# Where a metal slab slows its own calculation

An electronic-structure calculation guesses the electron density, computes the density that this guess produces, mixes some of the difference back in, and repeats. Our model is a metal slab with vacuum around it, repeated periodically. The metal screens like a simple electron gas, and errors vary only across the slab.

Start with panel (a), the error that limits each mixing scheme. Follow the blue curve: it bends inside the grey metal and runs straight through the vacuum. Charge is sloshing between the two faces. The metal over-responds to such long waves, so plain mixing must take tiny steps.

Kerker mixing shrinks long-wave updates everywhere. Now follow the orange curve: the metal is almost entirely flat, and the bending has moved into the vacuum. Nothing screens there, so the full correction was needed, and the filter cut it.

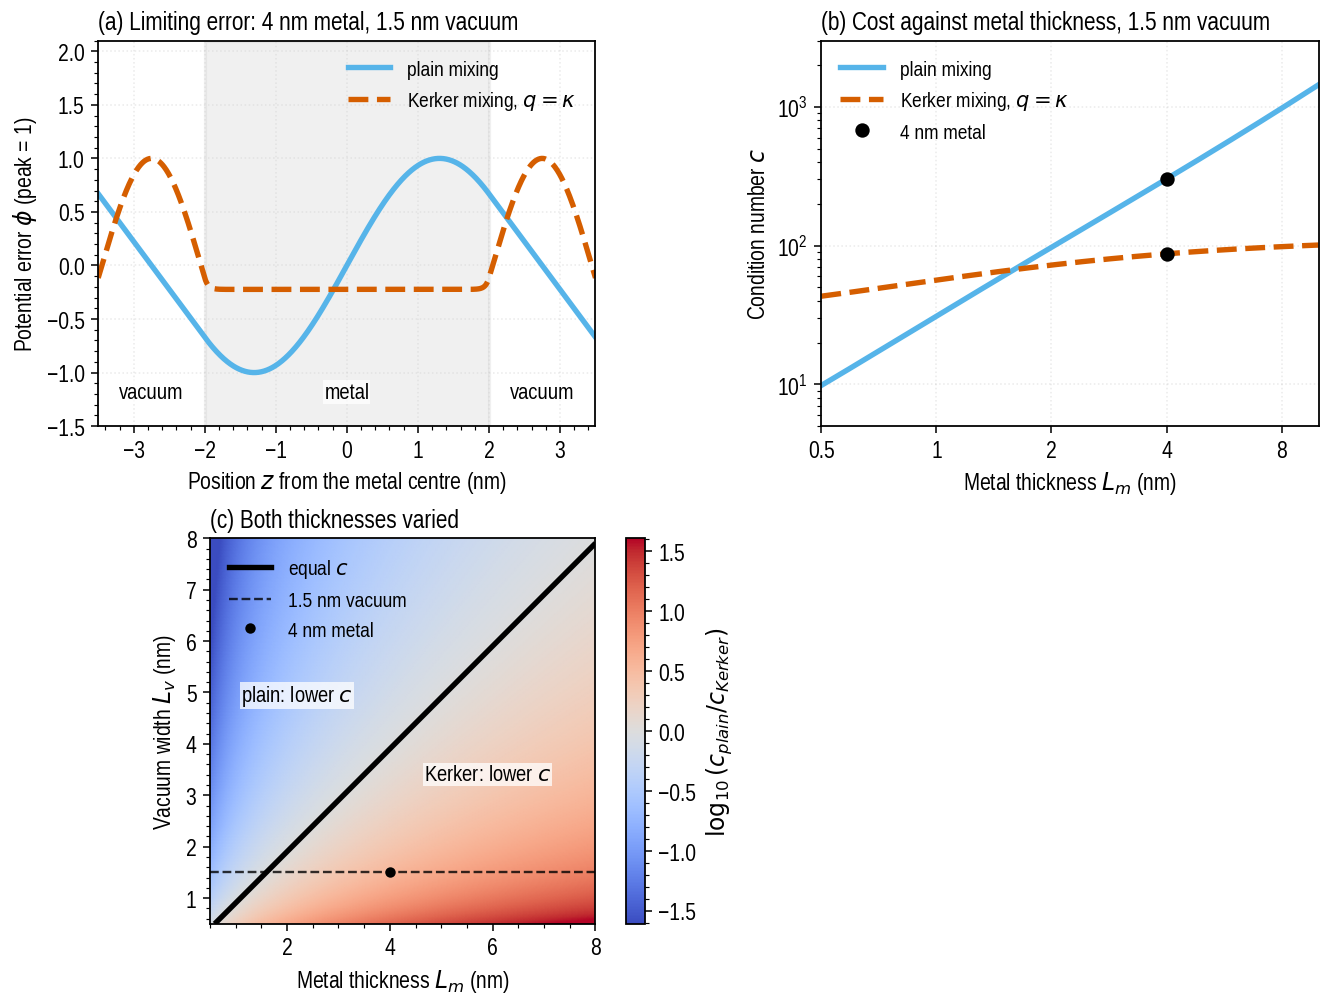

Let's turn shape into cost. Measure along $z$ from the blue trough to the blue peak: half a wavelength. Divide by $\pi$, then by the metal's screening length, 0.048 nm. Square the result and you get about 300. That is the upper dot in panel (b), the condition number $c$. When $c$ is large, the number of cycles grows in proportion to it.

Panel (b) adds metal at fixed vacuum. Each doubling of thickness gives the blue wave more room and roughly triples its cost. The orange curve levels off, because its wave lives in a vacuum that isn't growing. Note the thickness where the curves cross, and compare it with the vacuum width in the panel's title.

Panel (c) shows that this match is no accident. The dashed line is panel (b) seen from above. Go straight up from the dot, adding only vacuum, and read the width at which you meet the black line. The rule is geometric: the wider region decides which scheme suffers more.

This ranking is for simple linear mixing without a dipole correction. Methods that learn from earlier cycles, the usual choice in practice, may rank differently.